# Forward RF resistance of a p-i-n diode

**Lecturer:** Let us fix the premises. The intrinsic region has width $W$ and junction area $A$. High-level injection fills it uniformly with electrons and holes at equal densities, $n=p$. Carriers recombine in this region alone, at the rate $n/\tau$ per volume. The RF signal leaves $n$ at the value set by the bias current $I$, and both kinds of carrier drift in proportion to the RF field, with mobilities $\mu_n$ and $\mu_p$. By $R$ we mean the RF voltage across the region divided by the RF conduction current, and $q>0$ is the elementary charge.

## A wrong attempt: electrons alone

**Lecturer:** The attempt on your sheet is wrong. Read it out line by line, and we will find where.

**Student:** Four lines.

1. Electrons enter at the n end and none leave at the p end, so the inflow $I/q$ feeds all the recombination: $I/q = nAW/\tau$, hence $n = I\tau/(qAW)$.
2. The conductivity is $\sigma = q\mu_n n$.
3. A uniform bar has $R = W/(\sigma A)$.
4. Therefore $R_n = W^2/(\mu_n\tau I)$. **(Wrong.)**

The units work out. What is supposed to be wrong with it?

## The symptom

**Lecturer:** Tell the same story for holes.

**Student:** They enter at the p end and none leave at the n end. Line 1 gives the same density, and I end with $R_p = W^2/(\mu_p\tau I)$.

**Lecturer:** One diode, one bias current, and two resistances whose ratio is $R_p/R_n=\mu_n/\mu_p$. Which one does the diode have?

**Student:** The electron one, if electrons are faster. I keep the faster carrier.

**Lecturer:** Keeping the faster carrier does not hold the slower one still. The field pushes on the holes too, and they are as numerous as the electrons. Your $R_n$ does not contain $\mu_p$ at all: let $\mu_n\to0$ and it diverges, although the region is full of mobile holes.

## The faulty line

**Student:** Then line 2 is the culprit. But electrons and holes drift in opposite directions. Shouldn't their currents cancel?

**Lecturer:** Write down charge times density times velocity for each. In a field $E$, electrons have charge $-q$ and velocity $-\mu_nE$, and holes have charge $+q$ and velocity $+\mu_pE$:

$$J = (-q)\,n\,(-\mu_nE) + (+q)\,n\,(\mu_pE) = q(\mu_n+\mu_p)\,n\,E .$$

**Student:** Two minus signs, so the currents add. Line 2 should read $\sigma = q(\mu_n+\mu_p)n$.

## The mended derivation

**Student:** If I count both carriers there, I should count both in line 1 as well. Isn't the stored charge then $2I\tau$?

**Lecturer:** No. One recombination event removes one electron and one hole. To replace the pair, one electron enters at the n end and one hole at the p end, and a single charge $q$ passes round the external circuit. The stored charge of either sign is therefore

$$Q = qnAW = I\tau ,$$

and line 1 stands. With the mended conductivity,

$$R = \frac{W}{q(\mu_n+\mu_p)nA} = \frac{W^2}{(\mu_n+\mu_p)Q},$$

$$\boxed{R = \frac{W^2}{(\mu_n+\mu_p)\,\tau I}}$$

**Student:** The area has vanished. Surely a wider bar conducts better?

**Lecturer:** At fixed density it does. Here the current and the lifetime are fixed, and so is $Q$. Doubling $A$ halves $n$, and the product $nA$ in the resistance stays put.

**Student:** And my two rival answers?

**Lecturer:** They are two branches in parallel:

$$\frac1R = \frac1{R_n}+\frac1{R_p}.$$

## The size of the error

**Lecturer:** Take a model GaAs p-i-n diode at 10 mA with an intrinsic width of 2 µm. We assume a lifetime of 2 ns and mobilities of 8000 cm²/(V s) for electrons and 400 cm²/(V s) for holes.

| Carriers counted | Resistance (Ω) | Ratio to the correct result |
|---|---:|---:|
| electrons alone (wrong) | 0.250 | 1.05 |
| holes alone (wrong) | 5 | 21 |
| both | 0.238 | 1 |

**Student:** So my answer is too high by 5.0 %. You made me redo it for that?

**Lecturer:** Look at where that figure comes from:

$$\frac{R_n-R}{R} = \frac{\mu_p}{\mu_n}.$$

It is small because of the mobility ratio we assumed. With equal mobilities, the same slip doubles the resistance. And had you chosen holes in this model, the relative error would have been the inverse ratio, $\mu_n/\mu_p$, which puts the answer too high by a factor of 21.

The relative error $(R_n-R)/R=\mu_p/\mu_n$ shrinks as the electrons become more mobile, and the plot shows this by varying $\mu_n$ with the hole mobility held at 400 cm²/(V s), the bias current at 10 mA, the width at 2 µm and the lifetime at 2 ns. On the right your $R_n$ nearly meets the correct $R$; at equal mobilities both one-carrier answers are twice $R$. On the left $R_n$ keeps climbing, while $R$ levels off towards $R_p$, because the holes still conduct.

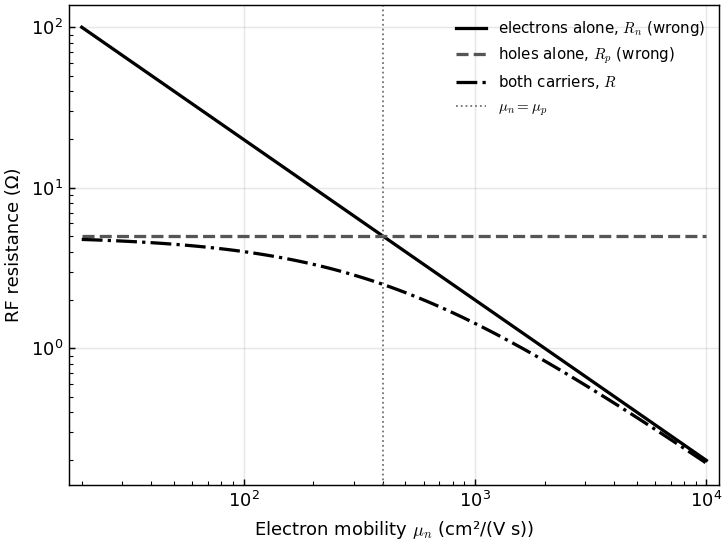

**Student:** So the slip is the same, and the mobilities decide what it costs.